## Sign, bounds and trace formula of the Krein spectral shift: how do I get an impurity's vibrational entropy from one determinant?

I have a lattice operator $H_0$ with a continuous band and add a perturbation $V$ of finite rank, so that $H=H_0+V$. The claim I want to understand is that

$$\xi(E)=\frac1\pi\arg\det\bigl(1-VG_0(E+i0)\bigr)$$

contains all changes of traces. In particular:

1. Why is $\mathrm{Tr}[f(H)-f(H_0)]=\int f'(E)\,\xi(E)\,dE$, when neither trace exists separately?
2. Why are $|\xi|\le\mathrm{rank}\,V$ and $\int\xi\,dE=\mathrm{Tr}\,V$ true?
3. Is the change of the integrated density of states $+\xi$ or $-\xi$, and which branch of the argument is meant?

My application is the vibrational entropy of a gold atom substituted into copper. There a change of mass alters a whole row and column of the dynamical matrix, and I don't see how to count the rank. Could someone derive this in full and carry it through to a number?

---

## Answer

The change of the integrated density of states is $-\xi$. The derivation reduces $V$ to rank-one steps, gets the bounds from the sign of the imaginary part of each step's determinant, and gets the sum rule and the trace formula from an integral representation of $\ln D$, where $D(z)=\det(1-VG_0(z))$.

### Premises and conventions

- $H_0$ is a bounded self-adjoint operator.
- $V=\sum_{k=1}^{n}v_k|a_k\rangle\langle a_k|$ with real $v_k\neq0$ and orthonormal $a_k$, so $n=\mathrm{rank}\,V$. Of the $v_k$, $n_+$ are positive and $n_-$ are negative.
- $G_0(z)=(z-H_0)^{-1}$ and $G(z)=(z-H)^{-1}$.
- $D(z)=\det(1-VG_0(z))$. Since $VG_0$ has finite rank, this is an ordinary $n\times n$ determinant with elements $\delta_{kl}-v_k\langle a_k|G_0|a_l\rangle$.
- $\arg D$ is continuous in the upper half-plane and tends to $0$ as $z\to i\infty$, where $D\to1$.

### Step 1: split the determinant into rank-one factors

Because $(z-H)G_0=(z-H_0-V)G_0$,

$$D(z)=\det\bigl[(z-H)(z-H_0)^{-1}\bigr].$$

Let $H_k=H_{k-1}+v_k|a_k\rangle\langle a_k|$, starting from $H_0$ and ending at $H_n=H$. Inserting $(z-H_k)^{-1}(z-H_k)$ between neighbouring steps and using the product rule for determinants gives

$$D=\prod_{k=1}^{n}D_k,\qquad D_k(z)=1-v_kF_k(z),\qquad F_k(z)=\langle a_k|(z-H_{k-1})^{-1}|a_k\rangle .$$

For $z=x+iy$ with $y>0$,

$$\mathrm{Im}\,F_k(z)=-y\,\bigl\|(z-H_{k-1})^{-1}a_k\bigr\|^2<0 .$$

Hence $\mathrm{Im}\,D_k$ has the sign of $v_k$ throughout the upper half-plane. The argument of $D_k$ that vanishes at $i\infty$ therefore stays in $(0,\pi)$ for $v_k>0$ and in $(-\pi,0)$ for $v_k<0$.

### Step 2: boundary values and bounds

$\mathrm{Im}\ln D_k$ is a bounded harmonic function in the upper half-plane. By Fatou's theorem it has boundary values for almost every real $E$, and it is the Poisson integral of them. Call these values $\pi\xi_k(E)$. Then

$$0\le\xi_k\le1\ (v_k>0),\qquad -1\le\xi_k\le0\ (v_k<0).$$

The arguments of the factors add, so $\xi=\sum_k\xi_k$ and

$$\boxed{-n_-\le\xi(E)\le n_+}\qquad\text{hence}\qquad|\xi(E)|\le\mathrm{rank}\,V .$$

The function $\xi$ also vanishes outside a bounded interval. Let $[\alpha,\beta]$ contain the spectra of all the $H_k$, and take a real $E$ outside it. There $D_k(E)$ is real and continuous. It has no zero: if $v_kF_k(E)=1$, the vector $\psi=(E-H_{k-1})^{-1}a_k$ would satisfy

$$(E-H_{k-1})\psi=a_k=v_k\,a_k\langle a_k|\psi\rangle ,$$

which says $H_k\psi=E\psi$, although $E$ is outside the spectrum of $H_k$. Since $D_k\to1$ for $|E|\to\infty$, it follows that $D_k>0$ on both outer half-lines, and $\xi_k=0$ there.

### Step 3: the integral representation

The Poisson formula reads

$$\mathrm{Im}\ln D_k(x+iy)=\int\frac{y}{(E-x)^2+y^2}\,\xi_k(E)\,dE=\mathrm{Im}\int\frac{\xi_k(E)}{E-z}\,dE .$$

Two holomorphic functions with equal imaginary parts differ by a real constant. Both $\ln D_k$ and the last integral vanish at $i\infty$, so the constant is zero. Summing over $k$,

$$\boxed{\ln D(z)=\int\frac{\xi(E)}{E-z}\,dE}\tag{A}$$

Complex conjugation extends (A) to the lower half-plane, and continuity extends it to real $z$ outside $[\alpha,\beta]$.

For large $|z|$, $F_k=1/z+O(z^{-2})$, so the left side of (A) is $-\sum_kv_k/z+O(z^{-2})$. The right side is $-\frac1z\int\xi\,dE+O(z^{-2})$. Comparison gives

$$\boxed{\int\xi(E)\,dE=\sum_kv_k=\mathrm{Tr}\,V}$$

### Step 4: the trace formula

For one rank-one step write $g_{k}=(z-H_{k})^{-1}$. The Sherman–Morrison formula is

$$g_k-g_{k-1}=\frac{v_k\,g_{k-1}|a_k\rangle\langle a_k|g_{k-1}}{D_k}.$$

Its trace is $v_k\langle a_k|g_{k-1}^2|a_k\rangle/D_k$. Since $F_k'=-\langle a_k|g_{k-1}^2|a_k\rangle$, the numerator equals $D_k'$. Adding the steps and differentiating (A),

$$\mathrm{Tr}[G(z)-G_0(z)]=\frac{d}{dz}\ln D(z)=\int\frac{\xi(E)}{(E-z)^2}\,dE .\tag{B}$$

The trace on the left exists because $G-G_0=GVG_0$ has finite rank. This answers the first question: the difference has a trace even where the separate terms have none.

Now let $f$ be analytic in a neighbourhood of $[\alpha,\beta]$, and let $\Gamma$ be a counterclockwise contour in that neighbourhood around the interval. Cauchy's formula gives

$$f(H)-f(H_0)=\frac1{2\pi i}\oint_\Gamma f(z)\,[G(z)-G_0(z)]\,dz .$$

The integrand is continuous in trace norm on $\Gamma$, so the trace may be taken under the integral. Inserting (B) and exchanging the two integrals, which run over bounded sets with a continuous kernel,

$$\mathrm{Tr}[f(H)-f(H_0)]=\int\xi(E)\left[\frac1{2\pi i}\oint_\Gamma\frac{f(z)}{(z-E)^2}dz\right]dE .$$

The bracket is $f'(E)$. Therefore

$$\boxed{\mathrm{Tr}[f(H)-f(H_0)]=\int f'(E)\,\xi(E)\,dE}\tag{C}$$

### Step 5: density of states and phase shift

For finite matrices let $N(E)$ and $N_0(E)$ count the eigenvalues up to $E$. Summing $f(E_j)=f(\beta)-\int_{E_j}^{\beta}f'\,dE$ over both spectra gives

$$\mathrm{Tr}[f(H)-f(H_0)]=-\int f'(E)\,\Delta N(E)\,dE,\qquad\Delta N=N-N_0 .$$

For an infinite lattice this relation defines $\Delta N$ as a function that vanishes outside $[\alpha,\beta]$. Comparison with (C) for all polynomials $f$ yields, for almost every $E$,

$$\boxed{\Delta N(E)=-\xi(E)=-\frac1\pi\arg D(E+i0)}$$

This is Lloyd's formula. The sign agrees with the effect of a positive $V$: it moves levels upward, so fewer of them lie below $E$, while $\xi\ge0$.

For the Friedel sum rule take rank one and an energy at which $F(E+i0)=R-i\pi\rho_a$, with $\rho_a$ the spectral density of $H_0$ in the state $a$. The scattering factor on the energy shell is $S=1-2\pi i\rho_a v/D$. Since $D=1-vR+i\pi v\rho_a$,

$$S=\frac{D-2\pi iv\rho_a}{D}=\frac{D^*}{D}=e^{2i\delta},\qquad\delta=-\arg D .$$

So $\Delta N=\delta/\pi$. For rank $n$, let $\delta$ be the sum of the phases of the $n$ steps; the same relation follows. For independent fermions at zero temperature and fixed Fermi energy $E_F$, the impurity changes the particle number by $\delta(E_F)/\pi$, counted over the states on which $H$ acts.

### Step 6: a mass defect has rank three

Take a harmonic crystal with force-constant operator $\Phi\ge0$ and atomic mass $M$. One atom is replaced by an impurity of mass $M'=rM$ at a site of cubic symmetry. Positions and force constants are kept.

Let $\mathsf M$ be the diagonal mass operator of the crystal with the impurity. The usual dynamical matrix $\mathsf M^{-1/2}\Phi\,\mathsf M^{-1/2}$ has the form $A^TA$ with $A=\Phi^{1/2}\mathsf M^{-1/2}$. For a finite crystal, $AA^T$ has the same eigenvalues. I therefore use

$$H=\Phi^{1/2}\mathsf M^{-1}\Phi^{1/2},\qquad H_0=\Phi/M,$$

and take the same operators for the infinite crystal. The spectral variable is $E=\omega^2$.

Let $|\alpha\rangle$, $\alpha=x,y,z$, be the unit displacements of the impurity site. Then $\mathsf M^{-1}=M^{-1}\bigl[1+\kappa\sum_\alpha|\alpha\rangle\langle\alpha|\bigr]$ with $\kappa=1/r-1$, and

$$V=\kappa\sum_\alpha|b_\alpha\rangle\langle b_\alpha|,\qquad b_\alpha=H_0^{1/2}|\alpha\rangle .$$

The row-and-column change has become a perturbation of rank three. Cubic symmetry makes $\langle\alpha|F(H_0)|\beta\rangle$ proportional to $\delta_{\alpha\beta}$ for every function $F$, so the three directions decouple. With $g(z)=\langle\alpha|G_0(z)|\alpha\rangle$,

$$\langle b_\alpha|G_0|b_\alpha\rangle=\langle\alpha|\frac{H_0}{z-H_0}|\alpha\rangle=zg(z)-1 ,$$

and the determinant for one direction is

$$D(z)=1-\kappa(zg-1)=\frac1r\bigl[1+(r-1)\,z\,g(z)\bigr].\tag{D}$$

The determinant of all three directions is $D^3$, and the total spectral shift is $3\xi$, with $\xi$ from now on the shift of one direction.

### Step 7: the lattice Green's function

Orthogonalising $|\alpha\rangle,H_0|\alpha\rangle,H_0^2|\alpha\rangle,\dots$ turns $H_0$ into a tridiagonal matrix. The model assumes constant coefficients in it:

$$H_0|n\rangle=\tfrac W2|n\rangle+\tfrac W4\bigl(|n+1\rangle+|n-1\rangle\bigr),\qquad|0\rangle=|\alpha\rangle,\quad|{-1}\rangle=0 .$$

The elements $\psi_n=\langle n|G_0|0\rangle$ obey the difference equation

$$\bigl(z-\tfrac W2\bigr)\psi_n-\tfrac W4(\psi_{n+1}+\psi_{n-1})=\delta_{n0},\qquad\psi_{-1}=0 .$$

The decaying solution is $\psi_n=g\lambda^n$ with $\lambda+1/\lambda=4z/W-2$ and $|\lambda|<1$. The equation at $n=0$ then gives $g=4\lambda/W$. Equivalently, $g$ is the periodic continued fraction

$$g=\cfrac{1}{z-\frac W2-\cfrac{(W/4)^2}{z-\frac W2-\cdots}} .$$

Inside the band set $E=W\sin^2(\theta/2)$ with $0<\theta<\pi$. The condition $\mathrm{Im}\,g(E+i0)<0$ selects $\lambda=-e^{i\theta}$. The spectral density is $-\mathrm{Im}\,g/\pi=4\sin\theta/(\pi W)$, which varies as $\sqrt E$ at the lower edge. Equation (D) becomes

$$\xi=\frac1\pi\arg\Bigl[1-4(r-1)\sin^2\tfrac\theta2\;e^{i\theta}\Bigr].\tag{E}$$

For a heavy impurity, $r>1$, the imaginary part of the bracket is negative, so the argument lies in $(-\pi,0)$. In this case $V\le0$ and $H\ge0$, hence $0\le H\le H_0\le W$, and the band interval contains the whole spectrum of $H$.

### Step 8: the entropy

A quantum oscillator of frequency $\omega=\sqrt E$ has entropy $k_B\sigma$, where

$$\sigma=\frac{x}{e^x-1}-\ln(1-e^{-x}),\qquad x=\frac{\hbar\sqrt E}{k_BT}.$$

Differentiation gives $d\sigma/dx=-x/[4\sinh^2(x/2)]$. With $dx/dE=x/(2E)$,

$$\sigma'(E)=-\frac1{2E}\,\frac{(x/2)^2}{\sinh^2(x/2)} .$$

$\sigma$ has a logarithmic singularity at $E=0$, the edge of the spectrum. So apply (C) to $f(E)=\sigma(E+\epsilon)$ with $\epsilon>0$, which is analytic around $[0,W]$, and define the entropy change as the limit $\epsilon\to0$. From $\sinh u\ge u$ one has $|\sigma'(E+\epsilon)|\le1/(2E)$. By (E), $\xi$ vanishes as $\theta^3$, that is as $E^{3/2}$, so $\xi/E$ is integrable. Dominated convergence then permits the limit:

$$\Delta S=3k_B\int_0^W\sigma'(E)\,\xi(E)\,dE .$$

With $X=\hbar\sqrt W/(k_BT)$ and $dE=\frac W2\sin\theta\,d\theta$ this is

$$\boxed{\frac{\Delta S}{k_B}=-\frac{3X^2}{16}\int_0^\pi\frac{\sin\theta\;\xi(\theta)}{\sinh^2\!\bigl[\frac X2\sin\frac\theta2\bigr]}\,d\theta}\tag{F}$$

An expansion provides an independent route to the value. For $X<2\pi$, insert $u^2/\sinh^2u=1-u^2/3+u^4/15-\dots$ with $u=x/2$. Three integrals are then needed:

- Letting $z\to0$ from below in (A), with $zg\to0$ in (D), gives $\int\xi\,dE/E=\ln D(0)=-\ln r$.
- The sum rule gives $\int\xi\,dE=\kappa\langle0|H_0|0\rangle=\kappa W/2$.
- Formula (C) with $f=E^2$ gives $\int2E\,\xi\,dE=2\kappa\langle0|H_0^2|0\rangle+\kappa^2\langle0|H_0|0\rangle^2=W^2\bigl(\tfrac58\kappa+\tfrac14\kappa^2\bigr)$, since $\langle0|H_0^2|0\rangle=\tfrac5{16}W^2$.

Together,

$$\frac{\Delta S}{k_B}=3\left[\frac{\ln r}{2}+\frac{\kappa X^2}{48}-\frac{X^4}{960}\Bigl(\frac{5\kappa}8+\frac{\kappa^2}4\Bigr)+\dots\right].\tag{G}$$

The leading term $\frac32\ln(M'/M)$ is the classical limit. It does not contain $W$.

### Numerical illustration: one Au atom in Cu

The masses are 196.967 amu for Au and 63.546 amu for Cu, so $r$ = 3.100. The temperature is 300 K.

To set the band width, the model's mean square frequency $W/2$ is equated to that of a Debye spectrum, $\frac35\omega_D^2$. This gives $W=\frac65(k_B\Theta_D/\hbar)^2$. The compiled Debye temperature of Cu is $\Theta_D$ = 343 K (Wikipedia, temperature not stated). Then $\hbar\sqrt W$ = 32.4 meV and $X$ = 1.25.

At half the maximum frequency, $E=W/4$ and $\theta=\pi/3$. There (E) gives $\xi$ = −0.509, so the integrated density of states of the three directions rises by $-3\xi$ = 1.53 modes.

How does the gold atom change the number of modes below a given frequency? The plot shows $\Delta N=-3\xi$ from (E) against $\omega/\sqrt W$ for the fixed mass ratio $r$ = 3.100, together with the upper bound set by the rank of $V$. The change is positive inside the band, peaks near half the maximum frequency well below the bound, and returns to zero at the upper band edge.

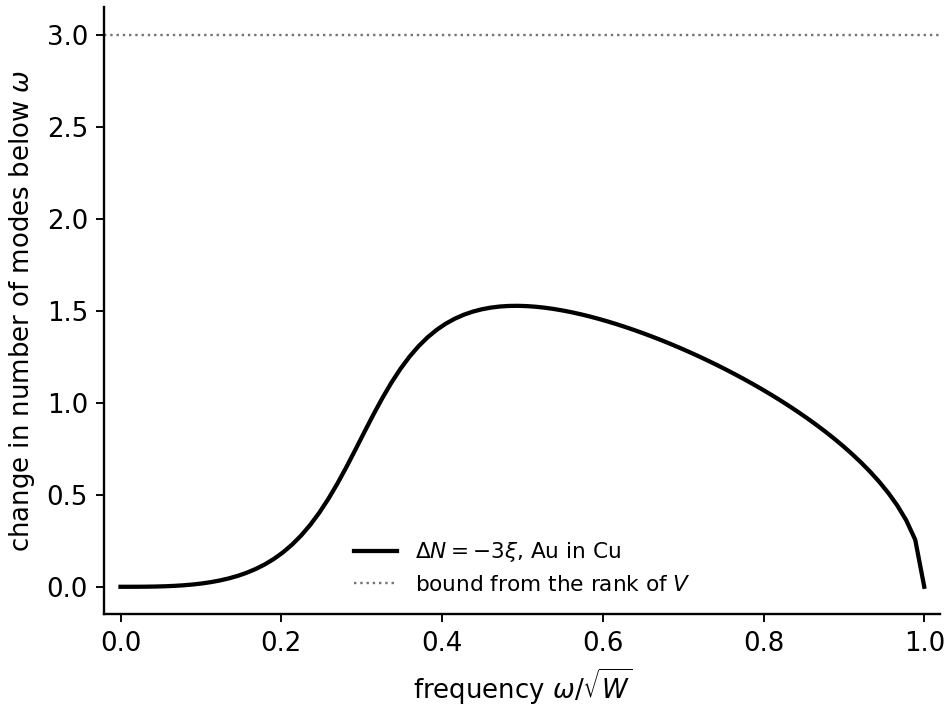

| Quantity | Value in $k_B$ per Au atom |
|---|---|
| Classical limit, $\frac32\ln r$ | 1.697 |
| Series (G), terms shown | 1.633 |
| Integral (F) | 1.633 |

Within this model, replacing one Cu atom by Au at fixed positions and force constants changes the vibrational entropy by

$$\Delta S=3k_B\int\sigma'\,\xi\,dE,$$

with the value **1.63 $k_B$ per Au atom**, or 13.6 J/(mol K). The change is positive because the heavier atom makes $V$ negative, which gives $\xi<0$, while $\sigma'<0$.